\subsection*{Worked problem: Graham bounds for $k$-points distributed over pools}

\paragraph{Problem.}
In one self-consistency iteration for Si the potential is fixed, so the Kohn--Sham eigenproblems at the $N=29$ irreducible $k$-points are independent tasks. They are distributed over $p=8$ identical pools of processors. Task $j$ runs without interruption on one pool and takes a time $t_j>0$; the model assigns no time to communication. The \emph{load} of a pool is the sum of its task times, the \emph{makespan} $T$ is the largest load, and $T^*$ is the smallest makespan over all assignments. The total work and the parallel efficiency are
\begin{equation}
W=\sum_{j=1}^{N}t_j,\qquad \eta=\frac{W}{pT}.
\end{equation}
\emph{List scheduling} takes the tasks in a prescribed order and gives each to a pool whose current load is least. \emph{Longest-task-first} (LPT) scheduling is list scheduling in order of nonincreasing $t_j$.

\begin{enumerate}
\item[(a)] Find $T^*$ and $\eta$ if every task takes an assumed time $a=10$~s.
\item[(b)] For arbitrary task times, bound the makespans of list scheduling and of LPT in terms of $T^*$.
\item[(c)] Assume instead that 7 long tasks take $b=25$~s each, while the other 22 short tasks take $a$. The input list contains 6 long tasks, then all the short ones, and finally the remaining long one. For these model times, find the makespan and efficiency of an optimal assignment, of the input order and of LPT, and compare them with the bounds.
\end{enumerate}

\paragraph{Solution (a): equal tasks.}
Some pool receives at least $\lceil N/p\rceil$ tasks, and dealing the tasks out in turn gives no pool more than that. Hence
\begin{equation}
T^*=a\left\lceil\frac{N}{p}\right\rceil,\qquad
\eta=\frac{N}{p\lceil N/p\rceil}.
\end{equation}
Here $\lceil N/p\rceil=4$, so $T^*=40$~s and $\eta=0.906$.

\paragraph{Solution (b): the bounds.}
The largest load is at least the mean load, and some pool runs the longest task, of duration $t_{\max}$. Therefore
\begin{equation}
T^*\ge \frac{W}{p},\qquad T^*\ge t_{\max}.
\label{eq:graham-lower}
\end{equation}
In a list schedule let $\ell$ be a task that finishes last. It starts at $T-t_\ell$, which was the least load when it was assigned. All $p$ pools then carried at least this load, made up of tasks other than $\ell$, so $p(T-t_\ell)\le W-t_\ell$. Solving for $T$ gives
\begin{equation}
T\le\frac{W}{p}+\left(1-\frac1p\right)t_\ell .
\label{eq:graham-last}
\end{equation}
With $t_\ell\le t_{\max}$ and Eq.~\eqref{eq:graham-lower} we obtain Graham's bound for any order of the list:
\begin{equation}
T\le\frac{W}{p}+\left(1-\frac1p\right)t_{\max}
\le\left(2-\frac1p\right)T^* .
\label{eq:graham-list}
\end{equation}

For LPT there are two cases. If $t_\ell\le T^*/3$, Eqs.~\eqref{eq:graham-lower} and \eqref{eq:graham-last} give
\begin{equation}
T_{\mathrm{LPT}}\le T^*+\left(1-\frac1p\right)\frac{T^*}{3}
=\left(\frac43-\frac{1}{3p}\right)T^* .
\label{eq:graham-lpt}
\end{equation}
If $t_\ell>T^*/3$, suppose that $T_{\mathrm{LPT}}>T^*$. Consider task $\ell$ and its predecessors in the list, each of which lasts at least $t_\ell$. Give a score of 2 to those longer than $T^*-t_\ell$ and a score of 1 to the others. In an optimal assignment no pool holds three of these tasks, and a task of score 2 cannot share a pool with another of them. Their total score is thus at most $2p$.

In the LPT schedule, just before $\ell$ is placed, every load is at least $T_{\mathrm{LPT}}-t_\ell>T^*-t_\ell\ge0$. Each pool then holds either a single task of score 2 or at least two tasks. Including $\ell$, the total score is at least $2p+1$, a contradiction. In this case therefore $T_{\mathrm{LPT}}=T^*$, and Eq.~\eqref{eq:graham-lpt} holds as well, because its factor is at least 1.

\paragraph{Solution (c): unequal tasks.}
The work and the mean load are
\begin{equation}
W=7\times 25\,\mathrm{s}+22\times 10\,\mathrm{s}
=395\,\mathrm{s},\qquad
\frac{W}{p}=49.375\,\mathrm{s}.
\end{equation}
Every load is a multiple of $g=5$~s, so $T^*\ge g\lceil W/(pg)\rceil=50$~s. This value is attained by three pools with two long tasks each, four pools with five short tasks each, and one pool with one long and two short tasks. Hence $T^*=50$~s.

Both lists begin with $q<p$ long tasks, which go to separate pools. Short tasks can then start at $b,b+a,\dots$ on those pools and at $0,a,2a,\dots$ on the others. List scheduling fills these slots in order of time. The number of slots at or before a time $x\ge b$ is
\begin{equation}
n_q(x)=(p-q)\left(\left\lfloor\frac{x}{a}\right\rfloor+1\right)
+q\left(\left\lfloor\frac{x-b}{a}\right\rfloor+1\right).
\end{equation}

For the input order, $q=6$ and $n_6(4a)=22$, which equals the number of short tasks. They leave two pools with load $5a=50$~s and six with load $b+2a=45$~s. The final long task joins one of the latter, giving $T=2b+2a=70$~s. The first inequality of Eq.~\eqref{eq:graham-list} allows at most 71.25~s.

For LPT, $q=7$ and $n_7(4a)=19$, too few for the short tasks. The next slots open at $b+2a$, where $n_7(b+2a)=26$ suffices. Thus $T_{\mathrm{LPT}}=b+3a=55$~s. The task that finishes last is now a short one, so Eq.~\eqref{eq:graham-last} allows at most 58.125~s.

The table compares the ratios $T/T^*$ with the factors of Eqs.~\eqref{eq:graham-list} and \eqref{eq:graham-lpt}.
\begin{center}
\begin{tabular}{lcccc}
\hline
Schedule & $T$ (s) & $\eta$ & $T/T^*$ & Bound on $T/T^*$\\
\hline
Input order & 70 & 0.7054 & 1.40 & 1.875\\
LPT & 55 & 0.8977 & 1.10 & 1.292\\
Optimal & 50 & 0.9875 & 1 & --\\
\hline
\end{tabular}
\end{center}
In this model, moving one long task from the end of the list to a place ahead of the short tasks saves 15~s per iteration, and the resulting LPT schedule is 5~s longer than the optimum.

The long-task time $b$ is varied in the figure from $2a$ to $3a$, where both makespan formulas remain valid, with $a=10$~s, $p=8$ and the numbers of tasks held fixed; the point marks the optimum at $b=25$~s. Each makespan lies between the mean load $W/p$ and its bound from Eq.~\eqref{eq:graham-last}, in which $t_\ell=b$ for the input order and $t_\ell=a$ for LPT. The input order moves away from the mean load as $b$ grows and reaches its bound at $b=3a$, whereas LPT stays within one short task of the mean load.

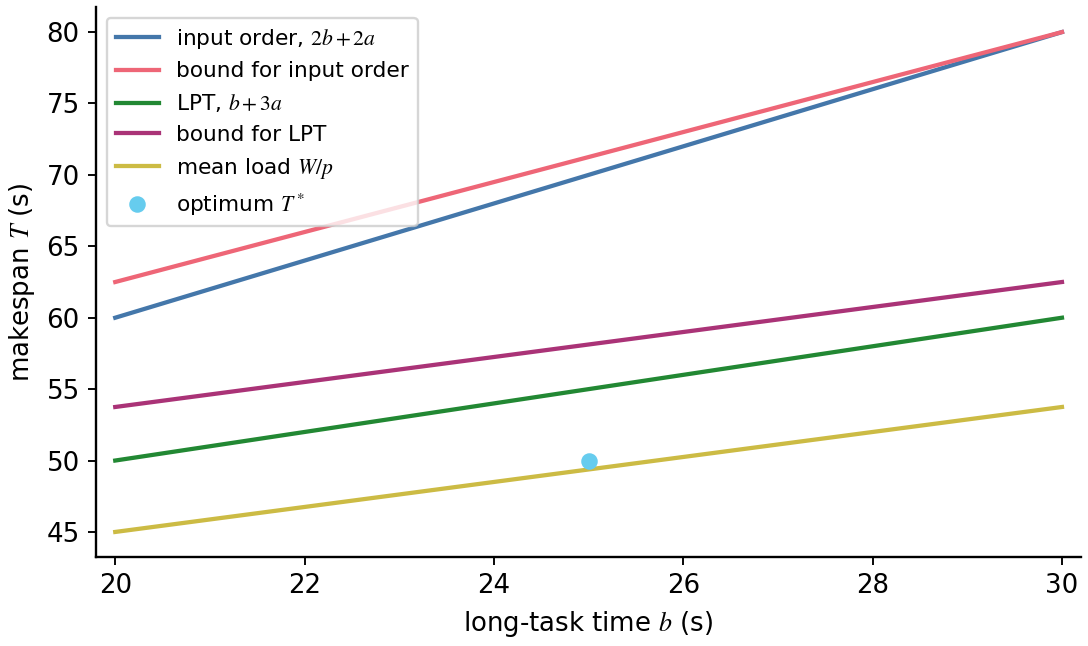

